# From emission angle to crystal wave vector

**Student:** My analyser reports a kinetic energy and an angle. A band structure wants a wave vector inside the crystal. The electron has crossed the surface in between, so what entitles me to translate one into the other?

**Lecturer:** Two conservation laws give the component parallel to the surface. The normal component needs a model of the final state as well. Let us fix the premises first.

1. The crystal fills $z<0$ and vacuum fills $z>0$. The surface is flat and periodic under the surface lattice vectors $\mathbf R$, and the electron states are one-electron states.
2. One photon of energy $h\nu$ is absorbed, to first order in the light field. The electron leaves without losing energy on the way.
3. The space between sample and analyser is free of fields. Kinetic energy $E$ and polar angle $\theta$, measured from the outward normal, are therefore the values just outside the sample.
4. Energies are counted from the vacuum level just outside the surface. The Fermi level lies at $-\Phi$, where $\Phi$ is the work function of the emitting face. The initial state lies at $-\Phi-E_B$, with binding energy $E_B\ge 0$.

I write $\mathbf k$ for the initial crystal wave vector, $\mathbf K$ for the final wave vector inside the crystal, $\mathbf k_v$ for the wave vector in vacuum and $m$ for the free-electron mass. The subscript $\parallel$ marks the part parallel to the surface.

## Energy and the vacuum wave vector

**Student:** Then energy first. Is it just the photon energy minus what it costs to get out?

**Lecturer:** Yes. First-order perturbation theory connects states whose energies differ by $h\nu$. The final energy, counted from the vacuum level, is the kinetic energy outside:

$$E=h\nu-\Phi-E_B .$$

In vacuum the electron is free, so $E=\hbar^2k_v^2/2m$. Projecting $\mathbf k_v$ on the surface gives

$$k_{v\parallel}=k_v\sin\theta=\frac{\sqrt{2mE}}{\hbar}\,\sin\theta .$$

With $E$ in electronvolts, the prefactor $\sqrt{2mE}/\hbar$ is 0.512 Å⁻¹ times $\sqrt{E/\mathrm{eV}}$.

**Student:** That describes an electron which has already left. I asked about the one inside.

## What the surface preserves

**Lecturer:** So compare the two through the transition matrix element

$$M=\int\psi_f^*\,W\,\psi_i\,d^3r,\qquad W=\frac{e}{2m}\left(\mathbf A\cdot\mathbf p+\mathbf p\cdot\mathbf A\right),$$

where $e$ is the elementary charge, $\mathbf p$ the momentum operator and $\mathbf A$ the spatial part of the vector potential that drives absorption. I use periodic boundary conditions along the surface over a large whole number of cells. Now shift all three factors by a surface lattice vector $\mathbf R$.

The initial state obeys Bloch's theorem in the surface plane:

$$\psi_i(\mathbf r+\mathbf R)=e^{i\mathbf k_\parallel\cdot\mathbf R}\,\psi_i(\mathbf r).$$

The final state is the one whose outgoing wave in vacuum is the detected plane wave. It obeys the same theorem, and that plane wave fixes its phase factor as $e^{i\mathbf k_{v\parallel}\cdot\mathbf R}$.

**Student:** And the light? It is refracted and reflected at the surface, and its field may vary rapidly there.

**Lecturer:** The incident wave has wave vector $\mathbf q$ in vacuum, with

$$q=\frac{h\nu}{\hbar c}.$$

A shift by $\mathbf R$ multiplies the incident field by $e^{i\mathbf q_\parallel\cdot\mathbf R}$. The crystal is unchanged by that shift. If it responds linearly, the total field acquires the same factor:

$$\mathbf A(\mathbf r+\mathbf R)=e^{i\mathbf q_\parallel\cdot\mathbf R}\mathbf A(\mathbf r).$$

This holds however $\mathbf A$ varies with $z$. The momentum operator is a derivative, and a constant shift leaves it alone.

Replacing $\mathbf r$ by $\mathbf r+\mathbf R$ under the integral cannot alter its value, so

$$M=e^{i(\mathbf k_\parallel+\mathbf q_\parallel-\mathbf k_{v\parallel})\cdot\mathbf R}\,M .$$

**Student:** So either the exponential is one or $M$ vanishes.

**Lecturer:** And this must hold for every $\mathbf R$. The vectors whose phase is a multiple of $2\pi$ for every $\mathbf R$ are the surface reciprocal lattice vectors $\mathbf G_\parallel$. A nonzero matrix element therefore requires

$$\boxed{\;\mathbf k_\parallel=\mathbf k_{v\parallel}-\mathbf q_\parallel-\mathbf G_\parallel\;}$$

**Student:** You never said what the final state looks like inside. Did you smuggle in a free electron?

**Lecturer:** Not here. The argument used the plane wave in vacuum and the periodicity of the surface. The parallel rule needs neither an inner potential nor a free-electron final state.

## The normal component

**Student:** Then use the same trick along $z$.

**Lecturer:** It is not available. The surface ends the crystal, so a shift along $z$ does not map the system onto itself. We need an additional premise.

5. Inside the crystal, the final state is that of a free electron of mass $m$ in a constant potential $-V_0$, with $V_0>0$. The potential rises to zero at the surface and depends on $z$ alone.

The quantity $V_0$ is the inner potential. It is the height of the vacuum level above the bottom of the free-electron final band. Because the potential does not depend on the coordinates along the surface, the momentum along the surface is conserved across the step:

$$\mathbf K_\parallel=\mathbf k_{v\parallel}.$$

The total energy is also the same on both sides:

$$\frac{\hbar^2}{2m}\left(K_\parallel^2+K_z^2\right)-V_0=E .$$

**Student:** So the kinetic energy inside is $E+V_0$. Should I then write $K_z=\sqrt{2m(E+V_0)}\cos\theta/\hbar$?

**Lecturer:** That would use the outside angle with the inside wave number. Keep the conserved quantity instead. Insert $\hbar^2K_\parallel^2/2m=E\sin^2\theta$:

$$\frac{\hbar^2K_z^2}{2m}=E+V_0-E\sin^2\theta=E\cos^2\theta+V_0 .$$

An electron about to leave moves towards positive $z$. Its velocity along the normal is $\hbar K_z/m$, so we take the positive root:

$$\boxed{\;K_z=\frac{1}{\hbar}\sqrt{2m\left(E\cos^2\theta+V_0\right)}\;}$$

The potential step adds $V_0$ to the energy of normal motion and nothing to the energy of parallel motion. That is why $V_0$ stands without a factor $\cos^2\theta$.

**Student:** Then the electron changes direction at the surface.

**Lecturer:** It is refracted. Let $\theta_{\rm in}$ be its angle to the normal inside. The inside wave number is $K=\sqrt{2m(E+V_0)}/\hbar$, and $K\sin\theta_{\rm in}=k_v\sin\theta$. Hence

$$\boxed{\;\sin\theta_{\rm in}=\sin\theta\,\sqrt{\frac{E}{E+V_0}}\;}$$

Since $V_0>0$, the inside angle is smaller than the outside angle for $0<\theta<\pi/2$. The electron bends away from the normal as it leaves.

**Student:** What about an electron that travels at a larger angle inside than this formula can produce?

**Lecturer:** The largest value of $\sin\theta$ is one, so the escape cone has the edge

$$\sin\theta_c=\sqrt{\frac{E}{E+V_0}} .$$

Beyond it, $\hbar^2K_\parallel^2/2m$ exceeds $E$. The energy left for normal motion in vacuum is negative, the vacuum wave decays with distance, and no electron reaches the analyser. In terms of the wave vector, a map at kinetic energy $E$ ends at $k_{v\parallel}=\sqrt{2mE}/\hbar$.

How far does the direction inside the crystal differ from the angle at the analyser? The plot shows $\theta_{\rm in}$ against $\theta$ for three kinetic energies, with an assumed inner potential of 10 eV, beside the line for no refraction. The lower the kinetic energy, the further the curve falls below that line, and at grazing emission each refracted curve ends at the edge $\theta_c$ of its escape cone.

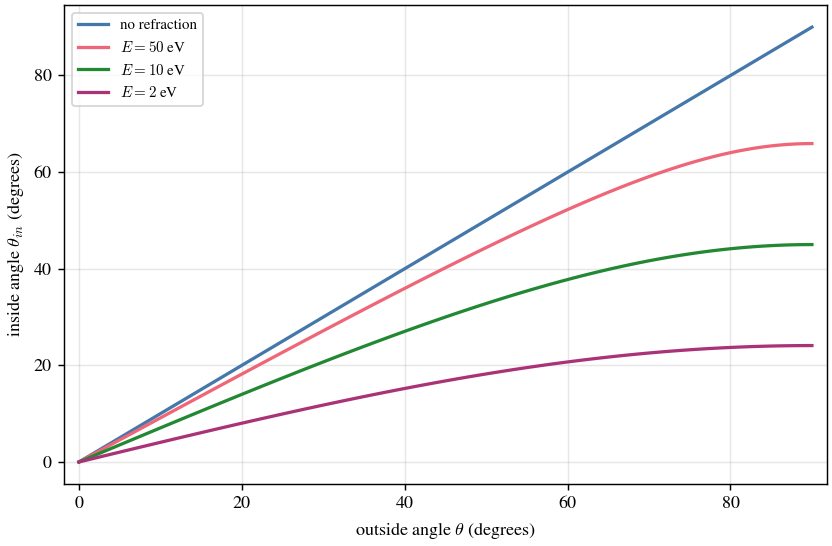

## Back to the initial bulk state

**Student:** I now have $\mathbf K$. But a free electron is not a Bloch state of my band.

**Lecturer:** The matrix element connects them. For a bulk band I add one more premise.

6. The initial state extends through the bulk, and the damping of the electron and of the light is neglected. The light inside is a transverse plane wave with real wave vector $\mathbf q'$ and polarisation $\boldsymbol\epsilon$.

Expand the Bloch state in plane waves:

$$\psi_i=\sum_{\mathbf G}c_{\mathbf G}\,e^{i(\mathbf k+\mathbf G)\cdot\mathbf r},$$

where $\mathbf G$ runs over the bulk reciprocal lattice. For a transverse wave $\boldsymbol\epsilon\cdot\mathbf q'=0$, so the two orderings in $W$ agree. Acting on one term, $\mathbf p$ gives $\hbar(\mathbf k+\mathbf G)$. Therefore

$$M\propto\sum_{\mathbf G}c_{\mathbf G}\;\boldsymbol\epsilon\cdot(\mathbf k+\mathbf G)\int e^{i(\mathbf k+\mathbf G+\mathbf q'-\mathbf K)\cdot\mathbf r}\,d^3r .$$

Over a large periodic volume, the integral vanishes unless its exponent is zero. The result is

$$\boxed{\;\mathbf k=\mathbf K-\mathbf q'-\mathbf G\;}$$

**Student:** You wrote $\mathbf q'$, not $\mathbf q$. Is the photon wave number $h\nu/(\hbar c)$ or not?

**Lecturer:** In vacuum it is. Inside a medium with real refractive index $n$ it is $n\,h\nu/(\hbar c)$. Its parallel part keeps the vacuum value, $\mathbf q'_\parallel=\mathbf q_\parallel$, by the same translation argument. Light entering the crystal travels towards negative $z$, so

$$q'_z=-\sqrt{n^2q^2-q_\parallel^2}.$$

This distinction concerns $k_z$. It does not affect $\mathbf k_\parallel$.

**Student:** And $V_0$? It looks like a number I may choose until the bands look right.

**Lecturer:** Periodicity can fix it. Go to normal emission and neglect the photon wave vector. Suppose the same initial state, at the same binding energy, is reached at kinetic energies $E_1<E_2$. Let the two final wave vectors differ by one known reciprocal lattice vector of length $G$ along the normal. With $g=\hbar^2G^2/2m$, the condition $K_{z2}-K_{z1}=G$ becomes

$$\sqrt{E_2+V_0}=\sqrt{E_1+V_0}+\sqrt g .$$

Square it and isolate the remaining root:

$$E_2-E_1-g=2\sqrt{g\,(E_1+V_0)} .$$

A second squaring gives

$$V_0=\frac{(E_2-E_1-g)^2}{4g}-E_1 .$$

So within the model, two energies and one lattice vector determine $V_0$.

## A surface state has no sharp normal wave vector

**Student:** My state lives at the surface. Which $k_z$ do I assign to it?

**Lecturer:** None. Take one plane-wave component of the surface state inside the crystal, $e^{\gamma z}e^{ipz}$ with $\gamma>0$, which decays towards negative $z$. Let $\Delta=K_z-q'_z-p$ be the mismatch along the normal. The crystal half contributes the factor

$$\int_{-\infty}^{0}e^{\gamma z}e^{-i\Delta z}\,dz=\frac{1}{\gamma-i\Delta},$$

whose squared modulus is

$$\frac{1}{\gamma^2+\Delta^2}.$$

For $\gamma>0$ this is nonzero at every finite $\Delta$. The normal rule has become a peak of half-width $\gamma$ in $\Delta$. It weights the intensity of this component and does not select a wave vector.

**Student:** Then does the inner potential shift the angle at which I see the state?

**Lecturer:** No. The angle follows from energy conservation and the parallel rule, and neither contains $V_0$. The inner potential enters through the direction inside the crystal and through the intensity.

## From an angular map to a momentum map

**Student:** Suppose I record a whole map of counts against angles. May I simply relabel the axes?

**Lecturer:** Relabel the axes, but convert the density of counts too. Hold the sample and the light fixed, and let $\varphi$ be the azimuth. At fixed $E$,

$$k_{v,x}=k_v\sin\theta\cos\varphi,\qquad k_{v,y}=k_v\sin\theta\sin\varphi .$$

The Jacobian determinant of this map is $k_v^2\sin\theta\cos\theta$. With the solid angle $d\Omega=\sin\theta\,d\theta\,d\varphi$,

$$dk_{v,x}\,dk_{v,y}=k_v^2\cos\theta\,d\Omega .$$

The number of electrons in a patch does not depend on its labels. If $I_\Omega$ is the count per solid angle and $I_k$ the count per area of wave-vector space, then

$$I_k=\frac{I_\Omega}{k_v^2\cos\theta}.$$

Subtracting $\mathbf q_\parallel$ and $\mathbf G_\parallel$ translates the map rigidly and leaves this factor unchanged.

**Student:** Can I use one conversion for all binding energies?

**Lecturer:** No, because $k_v$ depends on $E_B$ through $E$. A fixed angle other than $\theta=0$ corresponds to a different parallel wave vector at each binding energy. For the Fermi contour, set $E_B=0$.

## The Fermi angle

**Student:** Then let me try. The state crosses the Fermi level on a circle of radius $k_F$ around the surface zone centre. I expect two angles, equal and opposite.

**Lecturer:** Check that against the photon term. Let the plane of incidence be the $xz$ plane, and let the light travel towards positive $x$ at angle of incidence $\beta$ from the normal. Then $q_x=q\sin\beta$. Scan $\theta$ in this plane, positive towards positive $x$, and take $\mathbf G_\parallel=0$. The two crossings have $k_x=\pm k_F$, and the parallel rule gives

$$\boxed{\;\sin\theta_\pm=\frac{\pm k_F+q\sin\beta}{k_{vF}},\qquad k_{vF}=\frac{\sqrt{2m(h\nu-\Phi)}}{\hbar}\;}$$

**Student:** So both crossings move towards positive $x$, and the pair is not symmetric about the normal.

**Lecturer:** Right, for $\beta>0$. Subtracting the two equations removes the photon:

$$k_F=\frac{k_{vF}}{2}\left(\sin\theta_+-\sin\theta_-\right).$$

Adding them isolates it:

$$q\sin\beta=\frac{k_{vF}}{2}\left(\sin\theta_++\sin\theta_-\right).$$

**Student:** How carefully must I know the work function?

**Lecturer:** Differentiate. The numerator of $\sin\theta_\pm$ does not contain $\Phi$, and $k_{vF}$ is proportional to $(h\nu-\Phi)^{1/2}$. Hence

$$\cos\theta_\pm\,\frac{d\theta_\pm}{d\Phi}=\frac{\sin\theta_\pm}{2(h\nu-\Phi)},\qquad
\frac{d\theta_\pm}{d\Phi}=\frac{\tan\theta_\pm}{2(h\nu-\Phi)} .$$

At a given angle, the sensitivity grows as the photon energy approaches the work function.

## Numbers for a model (111) surface and an ultraviolet laser

**Student:** Now give me numbers for Ag(111) and my 6 eV laser.

**Lecturer:** I will use a model surface patterned on Ag(111): a (111) metal face with a surface state and a circular Fermi contour. Its parameters are assumed, so the angles belong to the model and are not measured properties of silver. The assumed work function is 4.5 eV, the assumed Fermi radius is 0.08 Å⁻¹ and the assumed inner potential is 10 eV. The light arrives at 45° from the normal.

**Student:** At the Fermi level the kinetic energy is then 1.50 eV, and the vacuum wave number is 0.627 Å⁻¹.

**Lecturer:** Good. The photon wave number is 0.00304 Å⁻¹, and its parallel part is 0.00215 Å⁻¹. Both Fermi crossings lie inside the limit set by the vacuum wave number, so both can be detected.

| Quantity | Value |
|---|---|
| Fermi angle with the photon wave vector set to zero | ±7.33° |
| Fermi angle $\theta_+$ | 7.52° |
| Fermi angle $\theta_-$ | −7.13° |
| Midpoint of $\theta_+$ and $\theta_-$ | 0.198° |
| Final-state angle inside the crystal for $\theta_+$ | 2.71° |
| Final-state $K_z$ for $\theta_+$ | 1.74 Å⁻¹ |
| Sensitivity $d\theta_+/d\Phi$ | 2.52 degrees per eV |

**Student:** If I ignored the photon and used $\theta_+$ alone, what Fermi radius would I report?

**Lecturer:** You would report $k_{vF}\sin\theta_+$, which is 0.0822 Å⁻¹. Using both angles in the difference formula returns the model's 0.08 Å⁻¹.